## Lateral field peak in a split-gate gap

The select gate and the memory gate of a split-gate nitride cell are separated by an oxide–nitride–oxide stack of lateral width $g$. Let $x$ run along the channel from the select side to the memory side, with $x=0$ at mid-gap. The surface potential is $\varphi(x)$, and

$$F(x)=\frac{d\varphi}{dx}=-E_x(x)$$

is positive when the potential rises toward the memory gate. An electron of charge $-q$, with $q>0$, then feels the force $+qF$, directed toward the memory gate. The result to be derived is that $F$ has its maximum at mid-gap, with the value

$$F(0)=\frac{V}{g}\left[1-e^{-g/(2s)}\right],$$

where $V>0$ is the potential difference imposed by the two gates and $s$ is the screening length of the channel.

### The common model

Treat the channel as a layer of depth $d$ and permittivity $\varepsilon_c$, with $\varphi$ uniform over the depth and no flux through the floor. The layer couples to a local gate potential $u_g(x)$ through a capacitance per area $C=\varepsilon_i/t$, where $t$ and $\varepsilon_i$ are the thickness and permittivity of the insulator above the channel. Let $Q(x)$ be a prescribed charge per area in the layer, independent of $\varphi$.

Apply Gauss's law to a slice of length $dx$. Per unit area, the lateral faces contribute the outward flux $-\varepsilon_c d\,\varphi''$, and the top face contributes $C(\varphi-u_g)$. Hence

$$-\varepsilon_c d\,\varphi''+C(\varphi-u_g)=Q .$$

With $u=u_g+Q/C$ this becomes

$$\varphi-s^2\varphi''=u(x),\qquad s=\sqrt{\frac{\varepsilon_c\,d\,t}{\varepsilon_i}} .$$

The function $u$ is the imposed potential: where $u$ is constant over a long distance, $\varphi=u$ solves the equation. The two gates impose a difference $V$, linearly graded across the gap. With $a=g/2$ and the zero of potential on the select side,

$$u(x)=\begin{cases}0,&x<-a\\[2pt] V\left(\dfrac12+\dfrac{x}{g}\right),&|x|\le a\\[4pt] V,&x>a.\end{cases}$$

The linear grading belongs to $u$. The surface potential $\varphi$ follows from the equation.

### First derivation: matching in real space

Seek a bounded solution with $\varphi$ and $\varphi'$ continuous. It is unique, because the difference of two such solutions obeys $h=s^2h''$ on the whole line. That difference is a combination of $e^{x/s}$ and $e^{-x/s}$, and it is bounded only if both coefficients vanish.

Since $u(-x)=V-u(x)$, the function $V-\varphi(-x)$ is also a bounded solution. Uniqueness makes it equal to $\varphi(x)$, so $\varphi-V/2$ is odd. Inside the gap, a particular solution is $u$ itself, because $u''=0$ there. Oddness leaves one homogeneous term:

$$\varphi=\frac V2+\frac{Vx}{g}+B\sinh\frac xs,\qquad |x|\le a .$$

To the right of the gap, boundedness gives

$$\varphi=V-A\,e^{-x/s},\qquad x\ge a .$$

Continuity of $\varphi$ and of $\varphi'$ at $x=a$ requires

$$B\sinh\frac as=-A\,e^{-a/s},\qquad \frac Vg+\frac Bs\cosh\frac as=\frac As\,e^{-a/s}.$$

Substitute the first condition into the second:

$$\frac Vg+\frac Bs\left(\cosh\frac as+\sinh\frac as\right)=0 .$$

The bracket equals $e^{a/s}$, so

$$B=-\frac{Vs}{g}\,e^{-a/s},\qquad A=\frac{Vs}{g}\sinh\frac as .$$

Differentiation, together with the evenness of $F$, gives the field everywhere:

$$F(x)=\begin{cases}\dfrac Vg\left[1-e^{-a/s}\cosh\dfrac xs\right],&|x|\le a\\[8pt] \dfrac Vg\,\sinh\dfrac as\;e^{-|x|/s},&|x|\ge a.\end{cases}$$

Both branches decrease as $|x|$ grows, and they join continuously at $|x|=a$. The maximum is therefore at $x=0$, where $\cosh 0=1$ and $a=g/2$ give

$$F(0)=\frac Vg\left[1-e^{-g/(2s)}\right].$$

### Second derivation: Fourier transform of the field

Differentiate the screening equation once:

$$F-s^2F''=u'(x),\qquad u'(x)=\begin{cases}V/g,&|x|<a\\0,&|x|>a.\end{cases}$$

Use the convention $\hat F(k)=\int_{-\infty}^{\infty}F(x)e^{-ikx}dx$, and take $F$ integrable, with $F$ and $F'$ vanishing at infinity. Two integrations by parts turn $F''$ into $-k^2\hat F$. The transform of the source is

$$\int_{-a}^{a}\frac Vg\,e^{-ikx}dx=V\,\frac{\sin ka}{ka},$$

so that

$$\hat F(k)=\frac{V}{1+s^2k^2}\,\frac{\sin ka}{ka}.$$

This function is even and absolutely integrable. Inversion at $x=0$ gives

$$F(0)=\frac1{2\pi}\int_{-\infty}^{\infty}\hat F\,dk=\frac{2V}{\pi g}\,J(a),\qquad J(a)=\int_0^\infty\frac{\sin ka}{k(1+s^2k^2)}\,dk .$$

To evaluate $J$, differentiate with respect to $a$ at fixed $s$. This is permitted because the differentiated integrand is bounded in magnitude by the integrable function $1/(1+s^2k^2)$:

$$J'(a)=\int_0^\infty\frac{\cos ka}{1+s^2k^2}\,dk .$$

The transform of $e^{-|x|/s}$ is

$$\int_{-\infty}^{\infty}e^{-|x|/s}e^{-ikx}dx=\frac{2s}{1+s^2k^2}.$$

Its inversion at $x=a$ reads $e^{-a/s}=(2s/\pi)J'(a)$, hence $J'(a)=(\pi/2s)e^{-a/s}$. Since $J(0)=0$, integration gives

$$J(a)=\frac\pi2\left(1-e^{-a/s}\right),$$

and therefore

$$F(0)=\frac{2V}{\pi g}\cdot\frac\pi2\left(1-e^{-a/s}\right)=\frac Vg\left[1-e^{-g/(2s)}\right].$$

The same representation locates the peak. Inversion at general $x$, followed by differentiation under the integral with the same bound, gives

$$F'(x)=-\frac{V}{2\pi a}\int_{-\infty}^{\infty}\frac{\sin ka\,\sin kx}{1+s^2k^2}\,dk .$$

Write the product of sines as $\tfrac12[\cos k(x-a)-\cos k(x+a)]$ and use the cosine integral just found:

$$F'(x)=-\frac{V}{2gs}\left[e^{-|x-a|/s}-e^{-|x+a|/s}\right].$$

For $x>0$ one has $|x-a|<|x+a|$, so $F'<0$. Since $F$ is even, its maximum is at mid-gap.

### Limits and a model cell

With $y=g/(2s)$ the peak can be written as

$$F(0)=\frac{V}{2s}\,\frac{1-e^{-y}}{y}=\frac{V}{2s}\int_0^1e^{-y\tau}d\tau .$$

At fixed $V$ and $s$ the integral falls steadily as $g$ grows. For $g\ll s$ it tends to 1, and $F(0)\to V/(2s)$. For $g\gg s$ the exponential in the original form vanishes, and the ratio of $F(0)$ to $V/g$ tends to 1. At every finite positive $g$ the peak lies below both $V/(2s)$ and $V/g$.

Take a gap of 10 nm and a model cell with these assumed parameters: $V$ = 3 V, relative permittivities 12 for the channel and 4 for the insulator, $d$ = 5 nm and $t$ = 6 nm. The screening length is $s$ = 9.49 nm, and the peak field is

$$F(0)=0.123\ \text{V/nm}.$$

The two bounds are $V/g$ = 0.300 V/nm and $V/(2s)$ = 0.158 V/nm.

The first derivation also gives the potential drop inside the gap:

$$\varphi(a)-\varphi(-a)=V\left[1-\frac sg\left(1-e^{-g/s}\right)\right].$$

In the model cell this is 1.15 V, less than half of $V$. The rest of the drop lies under the two gates.

The gap width $g$ is varied in the plot of the peak field $F(0)$ and its two bounds, with $V$ = 3 V and $s$ = 9.49 nm held fixed. The peak approaches $V/(2s)$ in narrow gaps and $V/g$ in wide ones, and it stays below both. The bounds cross at $g=2s$ = 19.0 nm, where the peak reaches 0.632 of their common value.

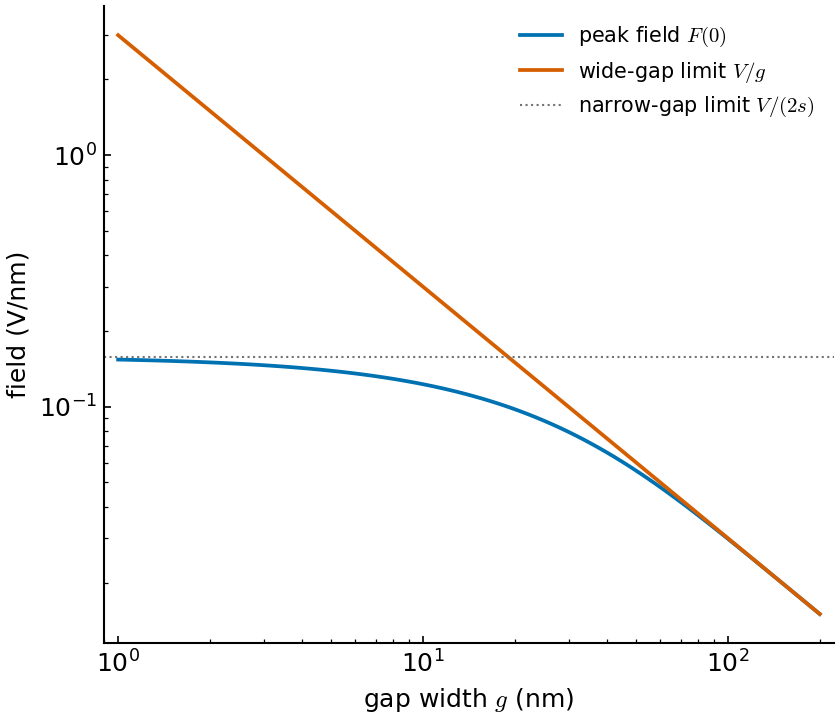

Changing the gap alone, with the other parameters held, shows the passage between the limits. The first and last widths are assumed.

| $g$ (nm) | $F(0)$ (V/nm) | $F(0)/(V/2s)$ | $F(0)/(V/g)$ |
|---|---|---|---|
| 2 | 0.150 | 0.949 | 0.100 |
| 10 | 0.123 | 0.777 | 0.410 |
| 80 | 0.0369 | 0.234 | 0.985 |

### What each route assumes

Both routes assume the layer model: a potential uniform over the depth $d$, no flux through the floor, prescribed charge, one constant $s$ along the whole channel, and an imposed potential that is linear in the gap and constant outside it.

**Matching in real space** further assumes that $\varphi$ is bounded and that $\varphi$ and $\varphi'$ are continuous at the gap edges. The equal screening length on the two sides enters through the reflection symmetry, which removes the even homogeneous term in the gap. The linear grading enters through $u''=0$, which makes $u$ a particular solution there.

**The Fourier route** assumes that $F$ is integrable and that $F$ and $F'$ vanish at infinity. The constant $s$ enters by turning the differential equation into a division by $1+s^2k^2$ at each $k$. The linear grading enters through the transform $V\sin(ka)/(ka)$ of a uniform source. Reflection symmetry is not needed to obtain $\hat F$; it appears afterwards as the evenness of that function.